Lecturer: Here is the problem. A model W/Si multilayer has N = 5 tungsten layers of thickness t, repeated with period d = 3 nm in unbounded silicon. The scattering length density of the layers exceeds that of the silicon by Δρ = 0.01 nm⁻². N, d and Δρ are assumed parameters, so the results belong to this model. Each interface is smeared by a Gaussian of standard deviation σ. We take the X-ray reflectivity in the first Born approximation, without absorption or refraction.

Made-up reflectivity readings at the first three Bragg orders are Y₁ = 0.049, Y₂ = 4.9 × 10⁻⁴ and Y₃ = 5.3 × 10⁻⁶. Their logarithms have independent errors of standard deviation ε = 0.05. A fit of t and σ starts from t₀ = 1.2 nm and σ₀ = 0.05 nm.

(a) Express the Levenberg-Marquardt step through the Gauss-Newton step, and find how its length and direction depend on the damping μ.
(b) Evaluate the Gauss-Newton step.
(c) Find the damping that gives a step of length ℓ = 0.2 nm, and check whether that step improves the fit.

Student: I can't linearise anything yet. What is the model function?

Lecturer: With depth z, scattering length density ρ(z) and wave-vector transfer q, the Born reflectivity is

R(q) = (16π²/q⁴) |∫ (dρ/dz) exp(iqz) dz|².

One layer contributes to dρ/dz two Gaussians of areas +Δρ and −Δρ, a distance t apart. Their transform has modulus 2Δρ |sin(qt/2)| exp(−q²σ²/2). At the Bragg orders qₘ = 2πm/d the N layers add in phase, so

Rₘ = 64π²N²Δρ² sin²(qₘt/2) exp(−qₘ²σ²)/qₘ⁴.  (1)

Define the residuals rₘ = (ln Yₘ − ln Rₘ)/ε and the misfit χ² = ‖r‖². Let J be the Jacobian of (ln Rₘ)/ε with respect to p = (t, σ). Where the sine is nonzero, (1) gives its row m as

(qₘ cot(qₘt/2)/ε, −2qₘ²σ/ε),  (2)

in nm⁻¹. A step δ changes r to r − Jδ to first order. The gradient of χ² is therefore −2g with g = Jᵀr, and g points along steepest descent.

Student: Then I minimise ‖r − Jδ‖² and I am done.

Lecturer: That is the Gauss-Newton step. The Levenberg-Marquardt step minimises ‖r − Jδ‖² + μ‖δ‖², with μ > 0 in nm⁻². Setting the gradient with respect to δ to zero gives

(JᵀJ + μI)δ = g,  (3)

where I is the identity matrix.

Student: Putting a thickness and an interface width into one length ‖δ‖ looks arbitrary.

Lecturer: It is a convention: both are in nanometres with equal weight, and "steepest" refers to that length. For a penalty μ‖Dδ‖² with an invertible matrix D, use Dδ as the step and JD⁻¹ as the Jacobian, and (3) has the same form.

Now take the singular value decomposition J = USVᵀ. The columns uᵢ of U are orthonormal, as are the columns vᵢ of the square matrix V, and S is diagonal with entries s₁ ≥ s₂. We require full column rank, s₂ > 0. With bᵢ = uᵢ·r we have JᵀJvᵢ = sᵢ²vᵢ and g = Σ sᵢbᵢvᵢ. Projecting (3) on vᵢ gives (sᵢ² + μ)(vᵢ·δ) = sᵢbᵢ. Hence

δ = Σ fᵢaᵢvᵢ,  aᵢ = bᵢ/sᵢ,  fᵢ = sᵢ²/(sᵢ² + μ).  (4)

At μ = 0 each fᵢ is 1, so the aᵢ are the singular components of the Gauss-Newton step. Damping multiplies each by its filter factor fᵢ, which is near 1 for sᵢ² ≫ μ, is 1/2 at sᵢ² = μ, and approaches sᵢ²/μ for sᵢ² ≪ μ.

Student: So the step gets shorter. Why couldn't I just multiply the Gauss-Newton step by a small number?

Lecturer: Because unequal factors also turn it. Take g ≠ 0 and define

Mₖ = Σ (sᵢbᵢ)²/(sᵢ² + μ)ᵏ, so that dMₖ/dμ = −kMₖ₊₁.

These sums are positive. By (4), ‖g‖² = M₀, g·δ = M₁ and ‖δ‖² = M₂. Then

d‖δ‖²/dμ = −2M₃ < 0,  (5)

so the length falls strictly with μ. The angle θ between δ and g obeys cos θ = M₁/√(M₀M₂), and

d(ln cos θ)/dμ = −M₂/M₁ + M₃/M₂ = (M₁M₃ − M₂²)/(M₁M₂) ≥ 0  (6)

by the Cauchy-Schwarz inequality. Thus θ cannot increase with μ. For large μ, (4) gives δ = g/μ + O(μ⁻²), so the length tends to zero and the direction tends to steepest descent.

Student: All of that concerns the linearised problem. Why should the true χ² fall?

Lecturer: Insert that expansion into the Taylor series of χ²:

χ²(p + δ) = χ²(p) − 2‖g‖²/μ + O(μ⁻²).

A sufficiently large damping therefore lowers the misfit. That completes (a).

Student: For (b), I get these values from (1) and (2) at the starting point:

m | rₘ | t column of J (nm⁻¹) | σ column of J (nm⁻¹)
1 | −8.088 | 13.61 | −8.773
2 | −24.83 | −115.3 | −35.09
3 | −81.83 | 173.0 | −78.96

So χ² = 7380 and g = (−1.140 × 10⁴, 7404) nm⁻¹. The matrix JᵀJ has diagonal entries 4.340 × 10⁴ nm⁻² and 7543 nm⁻², and off-diagonal entry −9730 nm⁻². Its eigenvalues are the sᵢ², and diagonalising it gives

s₁ = 214.2 nm⁻¹, v₁ = (0.969, −0.246),
s₂ = 71.22 nm⁻¹, v₂ = (0.246, 0.969).

From bᵢ = vᵢ·g/sᵢ I find b₁ = −60.1 and b₂ = 61.4, so a₁ = −0.281 nm and a₂ = 0.862 nm. The Gauss-Newton step is δt = −0.0600 nm and δσ = 0.904 nm, of length 0.906 nm. It predicts ‖r − Jδ‖² = 0.44. Why would I damp that?

Lecturer: Put the new parameters into (1). The misfit rises to 5.08 × 10⁵. The logarithm of (1) contains −qₘ²σ², and linearising it drops −qₘ²(δσ)². At the third order the dropped term adds q₃²(δσ)²/ε = 646 to the residual, which accounts for most of the 648 found there.

Student: Then for (c) I have to guess μ?

Lecturer: No. By (5) and the large-μ limit, the length falls continuously from 0.906 nm to zero. Since ℓ lies in between, the equation

(f₁a₁)² + (f₂a₂)² = ℓ²

has a single positive root. Solving it numerically gives μ = 3.29 × 10⁴ nm⁻², with f₁ = 0.583 and f₂ = 0.134. From (4), δt = −0.130 nm and δσ = 0.152 nm. Here is that step beside the undamped one and two other dampings, with χ² evaluated from (1) after each step:

μ (nm⁻²) | f₁ | f₂ | ‖δ‖ (nm) | θ (degrees) | χ²
0 | 1 | 1 | 0.906 | 53.2 | 5.08 × 10⁵
3000 | 0.939 | 0.628 | 0.602 | 45.3 | 8.77 × 10⁴
3.29 × 10⁴ | 0.583 | 0.134 | 0.200 | 16.4 | 674
3.00 × 10⁵ | 0.133 | 0.0166 | 0.0399 | 2.3 | 6170

Length and angle fall down the table, as (5) and (6) require. The misfit is not monotonic in μ: the last step improves on the start, but by less than the step of length ℓ.

The damping μ varies continuously in the plot, which shows the true χ² and the prediction ‖r − Jδ‖² after one step from t₀ = 1.2 nm and σ₀ = 0.05 nm. At weak damping the prediction is nearly zero while the true misfit lies far above its starting value of 7380, and at strong damping both approach that value from below. In between, the true misfit passes through a minimum, at a damping a little below the one that gives the length ℓ.

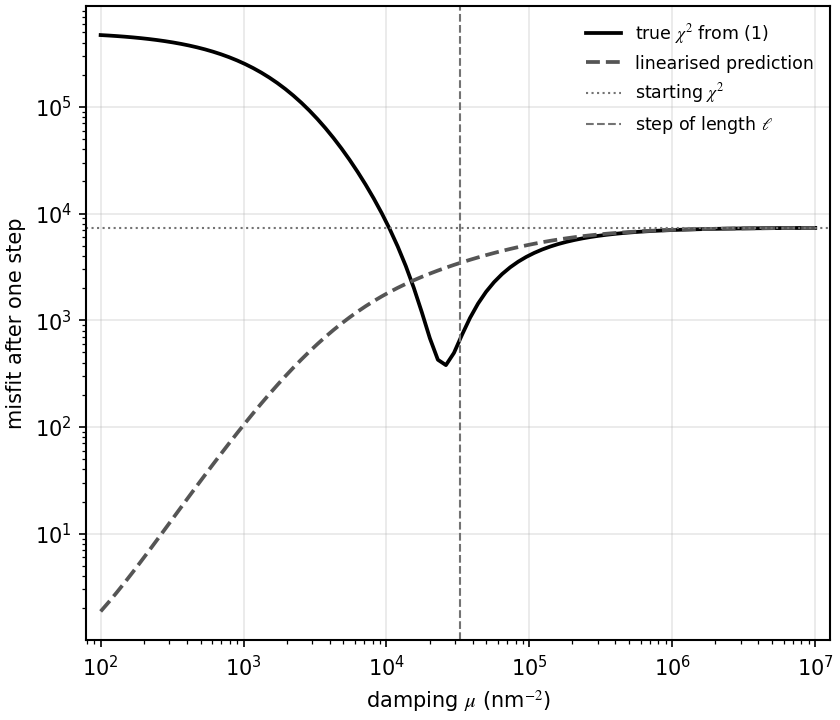

Student: Something is wrong. Both filter factors are below 1, yet my thickness now changes by more than it did without damping.

Lecturer: The filter shrinks the components along v₁ and v₂, and the thickness mixes the two. Undamped, they contribute −0.272 nm and 0.212 nm to δt, which partly cancel. Damped, they contribute −0.158 nm and 0.0283 nm. The second is cut more strongly because s₂ < s₁, so less cancels and |δt| grows while ‖δ‖ shrinks.

Student: Doesn't the penalty bias the final t and σ, then?

Lecturer: It acts on the step. The matrix in (3) is positive definite, so δ = 0 if and only if g = 0, whatever the damping. The fixed points of the iteration are thus the stationary points of the undamped χ².

The answer to (c) is μ = 3.29 × 10⁴ nm⁻². That step moves the model to t = 1.07 nm and σ = 0.202 nm, and it improves the fit, lowering χ² from 7380 to 674.